# Minimum entry polarisation that protects the wafer centre from corrosion

A thin metal seed covers a disc of radius $R$ and is contacted along its rim. The electrolyte contains ions of the seed metal and a dissolved oxidant. Reduction of the oxidant takes electrons from the seed, and these can come from the rim contact or from dissolution of the seed itself. The centre is protected when the cathodic overpotential $\eta_R$ imposed at the rim on entry satisfies

$$\eta_R\;\ge\;\eta_{\min}=\rho\, i_{\rm ox}\,\bigl[I_0(\xi)-1\bigr],\qquad \xi=R\sqrt{R_s/\rho}. \tag{1}$$

Here $R_s$ is the sheet resistance of the seed, $\rho$ the area resistance of the metal reaction, $i_{\rm ox}$ the limiting current density of the oxidant, and $I_0$ the modified Bessel function of the first kind and order zero. Two derivations follow, one from the radial differential equation and one from a reciprocity argument that leaves this equation unsolved.

## 1. Premises and sign conventions

The premises common to both routes are these.

1. The wafer is fully wetted and the current distribution is steady.
2. The seed is a uniform, isotropic sheet of resistance $R_s$ per square, and its thickness is held at the initial value.
3. The potential $\phi_s$ of the electrolyte next to the seed and the equilibrium potential $E_{\rm eq}$ of the metal reaction are uniform.
4. The metal reaction is linear for both signs of the overpotential.
5. The oxidant is reduced at the uniform density $i_{\rm ox}>0$, whatever the local potential.
6. The rim is held at a uniform overpotential $\eta_R$.

With $\phi_m$ the potential of the seed, the cathodic overpotential is

$$\eta=E_{\rm eq}-(\phi_m-\phi_s).$$

It is positive where metal deposits. Interfacial current densities count as positive when conventional current passes from the electrolyte into the seed, so that deposition and oxidant reduction are both positive:

$$i_M=\frac{\eta}{\rho},\qquad i=i_M+i_{\rm ox}=\frac{\eta}{\rho}+i_{\rm ox}. \tag{2}$$

Corrosion at a point means net dissolution of metal there, $i_M<0$. Protection therefore means $\eta\ge 0$. A cathodic total current is a weaker condition: for $-\rho i_{\rm ox}<\eta<0$ the total $i$ is positive while metal dissolves.

The current per unit width in the sheet is $\mathbf K=-\nabla\phi_m/R_s$. Since $\phi_s$ and $E_{\rm eq}$ are uniform, $\nabla\phi_m=-\nabla\eta$, and hence $\mathbf K=\nabla\eta/R_s$. Charge conservation requires the divergence of $\mathbf K$ to equal the current density entering from the electrolyte:

$$\nabla^2\eta=R_s\left(\frac{\eta}{\rho}+i_{\rm ox}\right). \tag{3}$$

Two scales follow from the coefficients, a length $\lambda$ and a voltage $H$:

$$\lambda=\sqrt{\rho/R_s},\qquad H=\rho\,i_{\rm ox}=R_s\lambda^2 i_{\rm ox},\qquad \xi=R/\lambda .$$

## 2. First derivation: the radial boundary-value problem

### Reduction to a homogeneous equation

The rim condition and the sheet are rotationally symmetric, so $\eta$ is sought as a function of $r$. Let $s=r/\lambda$ and $u=\eta+H$. The constant $H$ absorbs the oxidant term, because $\eta/\rho+i_{\rm ox}=u/\rho$. Equation (3) becomes

$$\frac1s\frac{d}{ds}\left(s\frac{du}{ds}\right)=u. \tag{4}$$

### The regular solution

Insert $u=\sum_{k\ge0}c_k s^k$. The left side of (4) is $\sum_k k^2c_k s^{k-2}$. The term in $s^{-1}$ has no partner on the right, so $c_1=0$. The other powers give

$$k^2c_k=c_{k-2}\qquad(k\ge2).$$

All odd coefficients vanish, and the even ones are $c_{2n}=c_0/[4^n(n!)^2]$. With $c_0=1$ the sum is

$$I_0(s)=\sum_{n=0}^{\infty}\frac{(s/2)^{2n}}{(n!)^2}. \tag{5}$$

The series converges for every $s$, since the ratio of successive terms, $s^2/[4(n+1)^2]$, tends to zero.

### Exclusion of the second solution

Write a general solution as $u=I_0(s)\,v(s)$. Substitution into (4), with $I_0$ itself a solution, leaves

$$\frac{d}{ds}\left(sI_0^2\frac{dv}{ds}\right)=0,\qquad \frac{dv}{ds}=\frac{C}{sI_0^2(s)} .$$

Near the centre $v$ behaves as $C\ln s$ plus a bounded term. The current through a small circle around the centre is

$$2\pi rK=\frac{2\pi}{R_s}\,s\frac{du}{ds}
=\frac{2\pi}{R_s}\left(sI_0'\,v+\frac{C}{I_0}\right).$$

The first term vanishes as $s\to0$, because $sI_0'$ is of order $s^2$. The second tends to $2\pi C/R_s$. There is no contact at the centre, and the interfacial current through a circle of vanishing area is zero. Hence $C=0$, and $v$ is constant.

### Rim condition and criterion

The rim value $u(\xi)=\eta_R+H$ fixes that constant:

$$\eta(r)=(\eta_R+H)\,\frac{I_0(r/\lambda)}{I_0(\xi)}-H. \tag{6}$$

At the centre $I_0(0)=1$, so

$$\eta(0)=\frac{\eta_R+H}{I_0(\xi)}-H. \tag{7}$$

The denominator is positive. The condition $\eta(0)\ge0$ is therefore equivalent to $\eta_R+H\ge H I_0(\xi)$, which is (1).

The same condition protects the whole disc. When it holds, $\eta_R+H$ is positive. All terms of (5) after the first increase with $s$, so (6) has its minimum at $r=0$. A non-negative overpotential at the centre thus implies a non-negative overpotential everywhere. At the threshold itself the profile is

$$\eta(r)=H\,[I_0(r/\lambda)-1]. \tag{8}$$

## 3. Second derivation: reciprocity and a plane exponential

### A probe current at the centre

Consider an auxiliary problem on the same sheet. The oxidant current is switched off, the rim is held at zero disturbance, and a unit current is injected at the centre. Part of it runs through the sheet to the rim, and the rest leaks through the metal reaction into the electrolyte.

Let the potential disturbance per unit injected current be $R_s\,g$. Then $g$ is the Green function defined by

$$-\nabla^2g+\frac{g}{\lambda^2}=\delta^2(\mathbf r),\qquad g=0\ \text{ at } r=R. \tag{9}$$

This Dirichlet problem has a unique solution because the coefficient $1/\lambda^2$ is positive. Uniqueness together with the symmetry of the disc makes $g$ a function of $r$. Near the centre $g=-(2\pi)^{-1}\ln r$ plus a bounded term, up to a constant set by the unit of length.

The fraction of the probe current that reaches the rim is

$$T=-\oint_{r=R}\frac{\partial g}{\partial r}\,dl=-2\pi R\,g'(R).$$

### An identity for the value at the centre

Let $f$ be any smooth function on the closed disc. Green's second identity on the ring $\varepsilon<r<R$ reads

$$\int (f\nabla^2g-g\nabla^2f)\,dA
=\oint_{R}\left(f\frac{\partial g}{\partial r}-g\frac{\partial f}{\partial r}\right)dl
-\oint_{\varepsilon}\left(f\frac{\partial g}{\partial r}-g\frac{\partial f}{\partial r}\right)dl .$$

Each term has a definite limit.

- On the ring $\nabla^2g=g/\lambda^2$.
- On the outer circle $g=0$, and $\partial g/\partial r=-T/(2\pi R)$ is constant.
- On the inner circle $\partial g/\partial r$ approaches $-1/(2\pi\varepsilon)$, so the integral of $f\,\partial g/\partial r$ tends to $-f(0)$.
- The integral of $g\,\partial f/\partial r$ over the inner circle is of order $\varepsilon\ln\varepsilon$ and vanishes.

With $\langle f\rangle_R$ for the average of $f$ over the rim, the limit $\varepsilon\to0$ gives

$$f(0)=T\,\langle f\rangle_R+\int g\left(\frac{f}{\lambda^2}-\nabla^2f\right)dA. \tag{10}$$

Three choices of $f$ now suffice.

### First choice: a constant

For $f=1$, equation (10) becomes

$$\frac1{\lambda^2}\int g\,dA=1-T. \tag{11}$$

This is the charge balance of the probe: what does not reach the rim leaks through the interface.

### Second choice: the overpotential

For $f=\eta$, equation (3) gives $\eta/\lambda^2-\nabla^2\eta=-R_s i_{\rm ox}$. Inserting this in (10) and using (11),

$$\eta(0)=T\,\eta_R-R_s i_{\rm ox}\lambda^2(1-T)=T\,\eta_R-H(1-T). \tag{12}$$

The fraction $T$ has acquired a second meaning. It measures how strongly the rim potential acts on the centre, while $1-T$ measures the action of the distributed oxidant current. If $T>0$, the requirement $\eta(0)\ge0$ becomes

$$\eta_R\ge H\left(\frac1T-1\right). \tag{13}$$

### Third choice: a plane exponential

It remains to find $T$. Take $f=\exp(x/\lambda)$, where $x=r\cos\theta$. Its Laplacian is $f/\lambda^2$, so the area integral in (10) vanishes. Since $f(0)=1$,

$$1=T\,\frac1{2\pi}\int_0^{2\pi}e^{\xi\cos\theta}\,d\theta. \tag{14}$$

The integrand is positive, and therefore $T>0$, as (13) requires.

To identify the integral, expand the exponential. Odd powers of $\cos\theta$ average to zero. Even powers average to

$$\frac1{2\pi}\int_0^{2\pi}\cos^{2n}\theta\,d\theta=\frac{(2n)!}{4^n(n!)^2}.$$

Multiplication by $\xi^{2n}/(2n)!$ and summation give

$$\frac1T=\sum_{n=0}^{\infty}\frac{\xi^{2n}}{4^n(n!)^2}=I_0(\xi). \tag{15}$$

Equation (13) is then identical with (1).

## 4. What each route assumes

Both routes use premises 1 to 5 to obtain (3). Their further assumptions differ, and so does the information they return.

**The radial route** assumes that $\eta$ depends on $r$ alone, which premise 6 supplies. It also assumes that no finite current enters or leaves at the central point. In return it gives the complete profile (6), and with it the proof that the centre is the least protected point.

**The reciprocity route** assumes a smooth $\eta$ on the closed disc and the existence and uniqueness of the Green function in (9). The disc must be circular and the probe must sit at its centre, because the rim flux of $g$ was taken as uniform. The overpotential itself need not be rotationally symmetric. If it varies smoothly along the rim, (10) replaces $\eta_R$ in (12) by the rim average:

$$\langle\eta\rangle_R\ge\rho i_{\rm ox}[I_0(\xi)-1]$$

is then the condition for the centre. This route evaluates one point, so by itself it makes no statement about protection elsewhere.

The reciprocity route also shows where the uniformity of $i_{\rm ox}$ enters. For a smooth, non-uniform oxidant current the same steps give

$$\eta(0)=T\langle\eta\rangle_R-R_s\int g\,i_{\rm ox}(\mathbf r)\,dA .$$

Uniformity allows $i_{\rm ox}$ to leave the integral, after which (11) evaluates the remainder.

## 5. Consequences

### Dependence on the metal kinetics

Inserting (5) in (1) gives

$$\eta_{\min}=R_s i_{\rm ox}R^2\left(\frac14+\frac{\xi^2}{64}+\dots\right), \tag{16}$$

where all omitted terms are positive. The first term, $R_s i_{\rm ox}R^2/4$, is the ohmic drop caused by the oxidant current alone. It is a lower bound on the threshold. At fixed $R_s$, $R$ and $i_{\rm ox}$, a smaller $\rho$ increases $\xi$ and raises $\eta_{\min}$. The reason is visible in (8): protection of the centre requires deposition farther out, and the current for this deposition adds to the ohmic drop.

### The equivalent current condition

Let $\bar i$ be the total contact current divided by the wafer area. From (4), $\int_0^\xi sI_0\,ds=\xi I_1(\xi)$ with $I_1=I_0'$. Averaging $u/\rho$ over the disc gives

$$\bar i=\frac{2(\eta_R+H)}{\rho\,\xi}\,\frac{I_1(\xi)}{I_0(\xi)} .$$

At the threshold $\eta_R+H=HI_0(\xi)$. Because $\bar i$ increases with $\eta_R$, condition (1) is equivalent to

$$\bar i\ge i_{\rm ox}\,\frac{2I_1(\xi)}{\xi}. \tag{17}$$

### Insufficient polarisation

For $0\le\eta_R<\eta_{\min}$ the profile (6) changes sign at a radius $r_c$ given by

$$I_0(r_c/\lambda)=\frac{H\,I_0(\xi)}{\eta_R+H}. \tag{18}$$

Metal dissolves inside $r_c$ and deposits outside it. With the rim at equilibrium, $\eta_R=0$, the whole interior dissolves, and the dissolution current density at the centre is $i_{\rm ox}[1-1/I_0(\xi)]$.

An isolated seed carries no rim current. Then $du/ds=0$ at $s=\xi$, which forces $u=0$ and $\eta=-H$ everywhere. The metal dissolves uniformly at $i_{\rm ox}$.

## 6. A model nickel seed

Consider a wafer of diameter 100 mm with a nickel seed of thickness 30 nm. The seed is represented by an assumed resistivity of 150 nΩ m. The metal reaction has an assumed area resistance of 10 Ω cm², and the oxidant an assumed limiting current density of 0.1 mA/cm². The following results belong to this model.

| Quantity | Value |
|---|---|
| Sheet resistance $R_s$ | 5 Ω per square |
| Length $\lambda$ | 14.1 mm |
| Ratio $\xi$ | 3.54 |
| Bessel factor $I_0(\xi)$ | 7.60 |
| Voltage scale $H=\rho i_{\rm ox}$ | 1 mV |
| Minimum rim overpotential $\eta_{\min}$ | 6.60 mV |
| Lower bound $R_s i_{\rm ox}R^2/4$ | 3.12 mV |
| Mean current density at threshold | 0.363 mA/cm² |
| Total contact current at threshold | 28.5 mA |

The rim must therefore enter at least 6.60 mV cathodic of the equilibrium potential of the metal reaction. If it enters at half this value, 3.30 mV, equation (18) gives a dissolving disc of radius 22.9 mm. By (7), the dissolution current density at its centre is 0.0434 mA/cm².

Only the curve for $\eta_R=\eta_{\min}$ stays out of the dissolution range $\eta<0$ over the whole wafer, and it reaches zero just at the centre. The curves are the profiles (6) of the model seed for three rim overpotentials, with $R$, $\lambda=$ 14.1 mm and $H=$ 1 mV held fixed. At half the threshold the profile crosses zero at $r_c$, and with the rim at equilibrium the whole interior lies below zero.

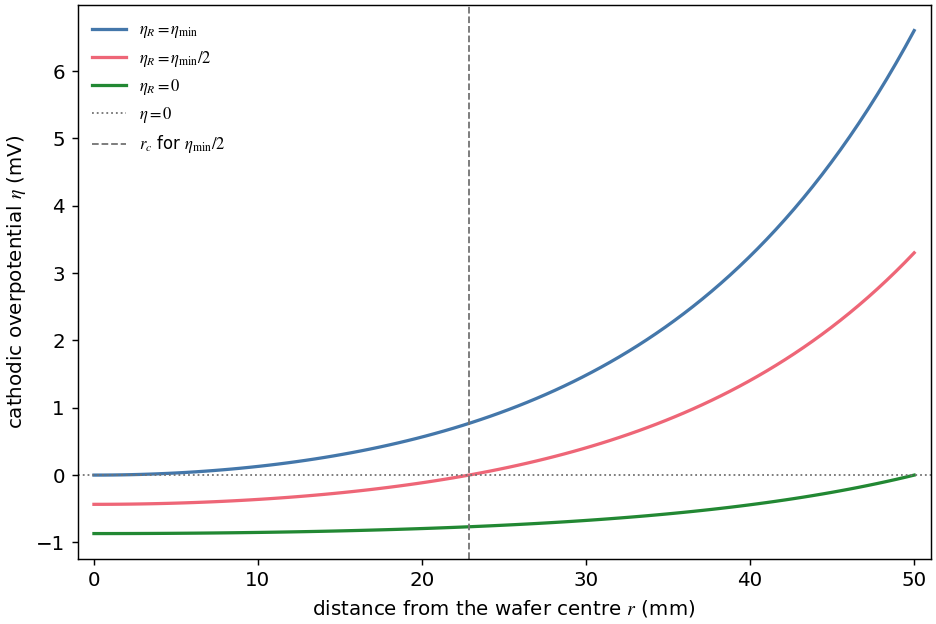

